**Student:** For a junction in a deep n-well I'd take pulse energy over heat capacity and stop. Why an integral?

**Lecturer:** Because heat leaves during the pulse. Fix the model first. A box with sides $a\ge b\ge c$ lies in an infinite, homogeneous medium of the same material. The conductivity $k$ and the heat capacity per volume $C=\rho c_p$ are constant, and $D=k/C$. A constant total power $P$, spread evenly over the box, starts at time zero, and $\Delta T$ is the rise at the centre. Heat released a time $s$ earlier spreads as a Gaussian, and each side contributes

$$\int_{-L/2}^{L/2}\frac{e^{-x^2/4Ds}}{\sqrt{4\pi Ds}}\,dx=\operatorname{erf}\frac{L}{4\sqrt{Ds}} .$$

Hence

$$\Delta T=\frac{P}{Cabc}\int_0^t \operatorname{erf}\frac{a}{4\sqrt{Ds}}\,\operatorname{erf}\frac{b}{4\sqrt{Ds}}\,\operatorname{erf}\frac{c}{4\sqrt{Ds}}\,ds .$$

Your estimate sets all three factors to 1.

## What dimensions settle

**Student:** Seven parameters. That's a lot of plots.

**Lecturer:** With $\Delta T$ there are eight quantities, built from four independent dimensions: energy, length, time and temperature. Four groups remain:

$$\frac{ka\,\Delta T}{P}=F\!\left(\frac{Dt}{a^2},\frac ba,\frac ca\right).$$

Double every side and quadruple the time, and the same power gives half the rise. Linearity in $P$ holds at every power, since the heat equation is linear here.

## Where the crossovers lie

**Student:** And when does a side count as short?

**Lecturer:** Its factor tends to 1 at early times and to $L/(2\sqrt{\pi Ds})$ at late times. These two forms meet at

$$t_L=\frac{L^2}{4\pi D}.$$

So $t_c\le t_b\le t_a$. If the sides are well separated, there are four regimes.

**Student:** I'd rather intersect the temperature curves.

**Lecturer:** That changes the factor, and once it fails. The first two curves below meet at $4t_c$, the last two at $\pi e^{\gamma_E}t_a$, where $\gamma_E$ is Euler's constant. The middle two don't meet at all, as we'll see.

## The regimes and their corrections

**Student:** Start with mine, the short pulse.

**Lecturer:** Let $z_L=L/(4\sqrt{Dt})$ be large for one side, and let $g(s)$ be the product of the other factors. Setting the long side's factor to 1 overestimates the integral by $\int_0^t g\,\operatorname{erfc}(z_L\sqrt{t/s})\,ds$. For large argument $\operatorname{erfc}y\simeq e^{-y^2}/(y\sqrt\pi)$, so the integrand is concentrated within about $t/z_L^2$ of $s=t$. The excess is

$$g(t)\,t\,\frac{e^{-z_L^2}}{\sqrt\pi\,z_L^3}.$$

With all sides long,

$$\Delta T\simeq\frac{Pt}{Cabc}\Big[1-\sum_{L=a,b,c}\frac{e^{-z_L^2}}{\sqrt\pi\,z_L^3}\Big]\qquad(t\ll t_c).$$

**Student:** Now make the box thin. Surely $1/c$ blows up?

**Lecturer:** The factor $\operatorname{erf}(c/4\sqrt{Ds})$ cancels it. Compare with a sheet, $c\to0$. The difference comes from times of order $c^2/D$, when the other two factors are 1. With $u=c/(4\sqrt{Ds})$ it equals

$$\frac{Pc}{8kab}\int_0^\infty\frac{2u/\sqrt\pi-\operatorname{erf}u}{u^3}\,du=\frac{Pc}{8kab}.$$

Integration by parts turns the integral into $\pi^{-1/2}\int_0^\infty(1-e^{-u^2})u^{-2}du$, which is 1. If $a$ and $b$ are still long,

$$\Delta T\simeq\frac{P}{kab}\Big[\sqrt{\frac{Dt}{\pi}}-\frac c8\Big]\qquad(t_c\ll t\ll t_b).$$

**Student:** So the square-root law is the answer for a pulse.

**Lecturer:** Until heat passes the edges at $b$. For $t\ll t_a$ set the factor of $a$ to 1. A point of the cross-section at distance $r$ from the centre then contributes through

$$\int_0^t\frac{e^{-r^2/4Ds}}{4\pi Ds}ds=\frac{E_1(r^2/4Dt)}{4\pi D},\qquad E_1(x)=-\gamma_E-\ln x+x-\dots$$

Average over the rectangle. There $\langle r^2\rangle=(b^2+c^2)/12$, and we define $r_0$ by $\ln r_0^2=\langle\ln r^2\rangle$. Integrating the logarithm over one coordinate and then the other gives

$$\ln r_0^2=\ln\frac{b^2+c^2}{4}-3+\frac bc\arctan\frac cb+\frac cb\arctan\frac bc .$$

Therefore

$$\Delta T\simeq\frac{P}{4\pi ka}\Big[\ln\frac{4Dt}{r_0^2}-\gamma_E+\frac{b^2+c^2}{48Dt}\Big]\qquad(t_b\ll t\ll t_a).$$

**Student:** And you claim this never meets the square root?

**Lecturer:** Take $c\to0$, so $r_0^2=b^2e^{-2}/4$, and put $\tau=Dt/b^2$. In units of $P/(4\pi ka)$ the leading sheet curve minus the leading line curve is

$$4\sqrt{\pi\tau}-\ln(16\tau)-2+\gamma_E .$$

Its minimum lies at $\tau=1/(4\pi)$, which is $t=t_b$, and equals $\gamma_E-\ln(4/\pi)$, or 0.336. That is positive. At $t_b$ the curves have equal slopes and a gap.

**Student:** Then the logarithm grows forever?

**Lecturer:** Not with finite $a$. At late times the kernel integrates to $1/(4\pi Dr)$, so the rise tends to $\Delta T_\infty=P\langle1/r\rangle/(4\pi k)$, averaged over the box. For $a\gg b$, integrate along $a$ and expand $2\operatorname{arsinh}(a/2r)$:

$$\Delta T_\infty\simeq\frac{P}{4\pi ka}\Big[\ln\frac{a^2}{r_0^2}+\frac{b^2+c^2}{6a^2}\Big].$$

The part still missing at time $t$ is the integral from $t$ to infinity, with every factor in its late form:

$$\Delta T\simeq\Delta T_\infty-\frac{P}{4\pi^{3/2}k\sqrt{Dt}}\qquad(t\gg t_a).$$

The missing part doesn't depend on the shape of the box.

## One parameter at a time

**Student:** Which knob does what, with the others fixed?

**Lecturer:** The same limits, sorted by parameter:

| Parameter | Made small | Made large |
|---|---|---|
| $t$ | $Pt/(Cabc)$ | $\Delta T_\infty$ minus the $t^{-1/2}$ term |
| $k$ | $Pt/(Cabc)$ | late form, leading term $\propto1/k$ |
| $C$ | late form, leading term independent of $C$ | $Pt/(Cabc)$ |
| one side, say $c$ | sheet value minus $Pc/(8kab)$ | $\propto1/c$, with the $\operatorname{erfc}$ correction |
| $P$ | linear | linear |

The integrand is symmetric in the sides, so the row for $c$ also serves $a$ and $b$ after relabelling.

## The n-well diode at 100 ns

**Student:** Numbers, please. Which regime is my diode in?

**Lecturer:** For silicon take $k$ = 130 W/(m K), a compiled value (Ioffe Institute, temperature not stated). The rest is assumed for a model diode: $C$ = 1.6 × 10⁶ J/(m³ K), a heated region of 50 µm by 5 µm by 1 µm, and $P$ = 5 W. The infinite medium leaves out the chip surface. Then $D$ = 0.812 cm²/s, and the crossovers are $t_c$ = 0.979 ns, $t_b$ = 24.5 ns and $t_a$ = 2450 ns.

**Student:** So the pulse ends between $t_b$ and $t_a$. The line regime.

**Lecturer:** Yes. Compare the estimates:

| Estimate at 100 ns | $\Delta T$ (K) |
|---|---|
| no heat loss | 1250 |
| sheet, leading term | 247 |
| line, without the $1/t$ term | 170 |
| line, with the $1/t$ term | 174 |
| full integral | 174 |
| steady state | 471 |

The corrected line formula differs from the integral by 0.066 percent.

**Student:** I don't know the thickness to better than a factor of two. Doesn't that ruin it?

**Lecturer:** Test it. Shrinking $c$ to zero at the same power raises the integral's result by 18.3 K, and $Pc/(8kab)$ predicts 19.2 K. The no-loss estimate would double each time you halved $c$.

**Student:** And if I stretch the pulse slightly, may I still scale by the square root?

**Lecturer:** Use the local exponent

$$n=\frac{d\ln\Delta T}{d\ln t}=\frac{t}{\Delta T}\,\frac{P}{Cabc}\operatorname{erf}z_a\operatorname{erf}z_b\operatorname{erf}z_c .$$

Here $n$ = 0.330, below the sheet's $1/2$. For a fixed permitted rise, the power therefore scales locally as $t^{-n}$: a longer pulse lowers it less than the square-root law says.

The local exponent $n$ is the slope of the full integral on logarithmic axes, plotted here against pulse length for the same silicon box of 50 µm by 5 µm by 1 µm at 5 W, together with the no-loss estimate, the sheet's leading term and the steady state. The full curve starts along the no-loss line of slope 1, bends away to run below the sheet's line of slope 1/2, and then flattens towards the steady state.

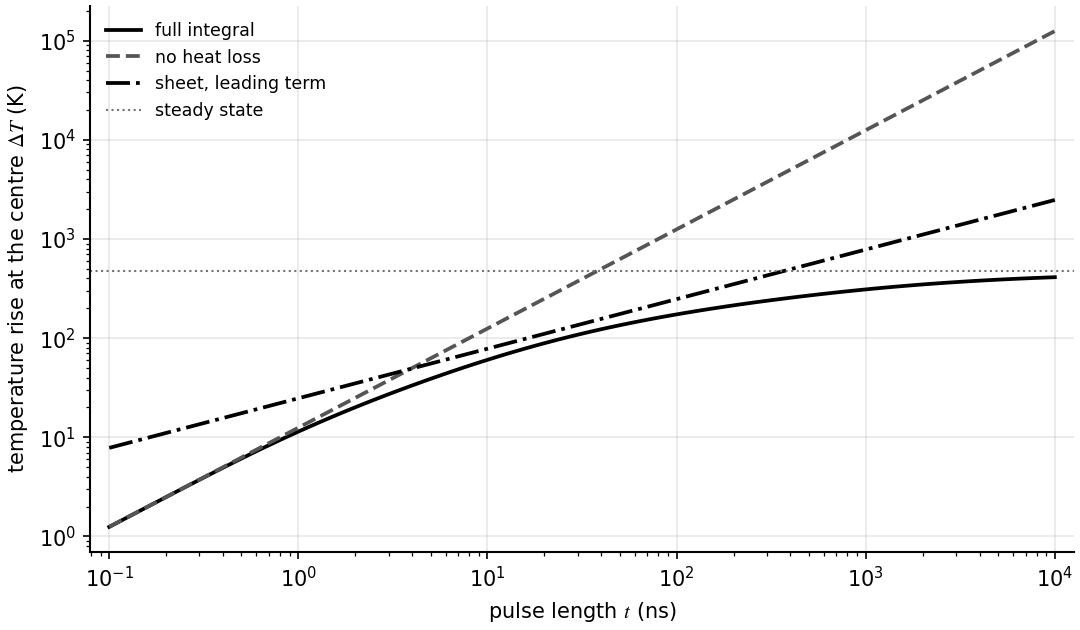

